# One electron crossing a spin wave

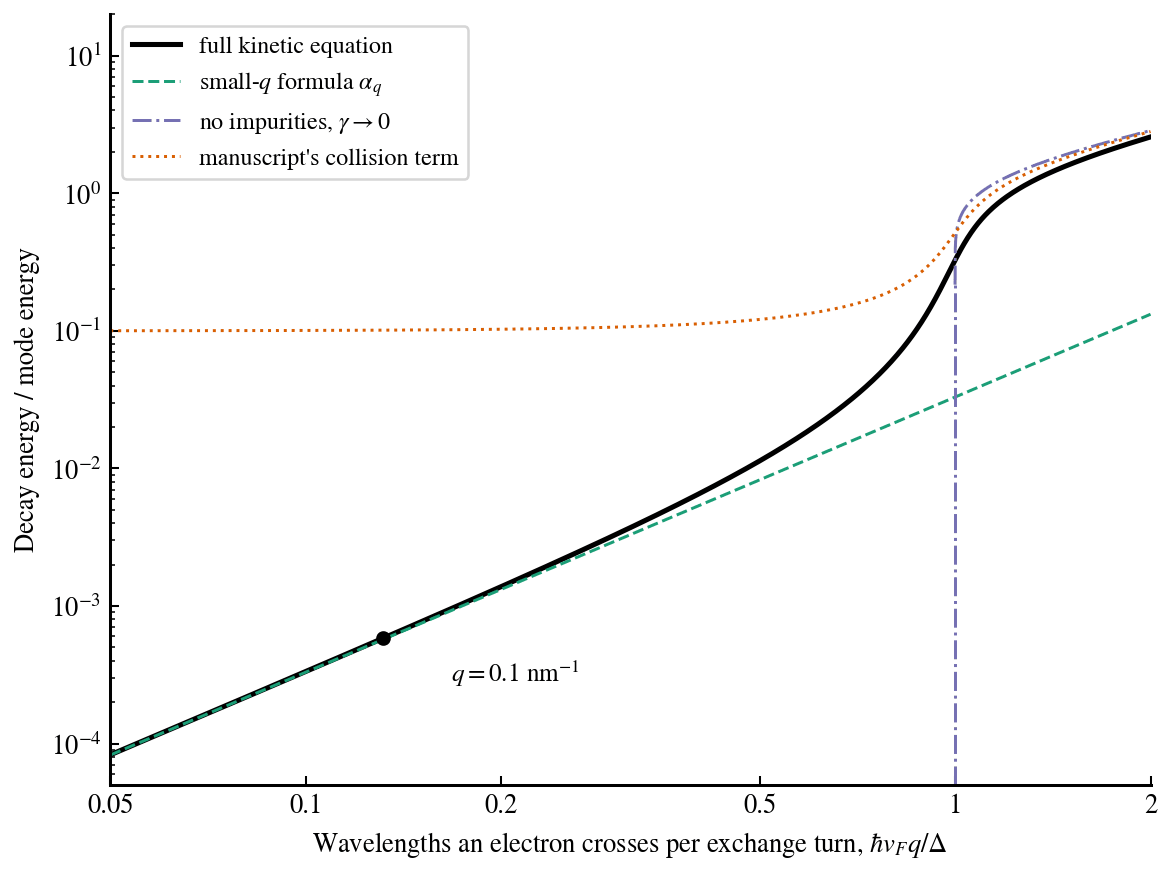

Follow an electron through a metallic ferromagnet whose magnetization carries a spin wave of wavevector $q$. Its spin turns in the exchange field once every $2\pi\hbar/\Delta$, where $\Delta$ is the spin splitting. In that time, at Fermi speed $v_F$ along the wave axis, it crosses $s=\hbar v_Fq/\Delta$ wavelengths, the horizontal coordinate. When does the wave lose energy to such electrons?

**Derivation.** Treat exchange in mean field, without spin-orbit coupling, and leave out impurities at first. Let $\eta$ be the cosine of the angle between the electron's velocity and $\mathbf q$, and $u(\eta)$ the transverse spin carried in that direction. For a mode of complex energy $\hbar\omega$,

$$\hbar\omega\,u=\Delta(1+s\eta)\,(u-\kappa\langle u\rangle).$$

Here $\langle\cdot\rangle$ averages over directions, and $\kappa$, slightly below 1, measures how fully exchange follows the tilt. Solving for $u-\kappa\langle u\rangle$ and averaging, with $|\hbar\omega|\ll\Delta$, gives

$$\hbar\omega=\frac{1-\kappa}{\kappa\Lambda},\qquad \Lambda=\frac12\int_{-1}^{1}\frac{d\eta}{\Delta(1+s\eta)-i0}.$$

The denominator vanishes at $\eta=-1/s$. An electron on this course meets the wave's changing phase exactly in step with its own spin. No such course exists for $s<1$, so $\Lambda$ is real and the wave is undamped. For $s>1$,

$$\Lambda=\frac{1}{2s\Delta}\left[\ln\frac{s+1}{s-1}+i\pi\right],$$

and the ratio of decay energy to mode energy is

$$R=-\frac{\mathrm{Im}\,\omega}{\mathrm{Re}\,\omega}=\frac{\pi}{\ln\frac{s+1}{s-1}}.\qquad\blacksquare$$

**Test.** Setting $R=1$ gives $s=\coth(\pi/2)\approx1.09$. Follow the $10^0$ level to the blue dash-dotted curve: it should meet it just to the right of the vertical rise. There the amplitude shrinks by $e^{-2\pi}\approx0.002$ in one period. Less than a tenth beyond the threshold, the wave has hardly any oscillation left.

**Now let the electron collide.** The black curve adds impurities with $\gamma=\hbar/\tau=0.1\,\Delta$, where $\tau$ is the momentum relaxation time. In a time $\tau$ the spin turns through $\Delta/\gamma=10$ radians, about 1.6 turns. The matching of phases is then only good to about $\gamma/\Delta$, so the sharp threshold should blur over roughly a tenth on either side of $s=1$. Compare the black and blue curves there: scattering creates damping below the threshold and reduces it above.

Each collision redirects the electron but leaves its spin alone. Towards small $s$ the wave looks uniform along every path, and a change of direction matters less and less. Check this between $s=0.1$ and $0.2$: the black curve climbs by a factor that identifies the power of $q$. The orange dotted curve levels off instead, because its collision term lets the impurities absorb spin, which these nonmagnetic impurities cannot do.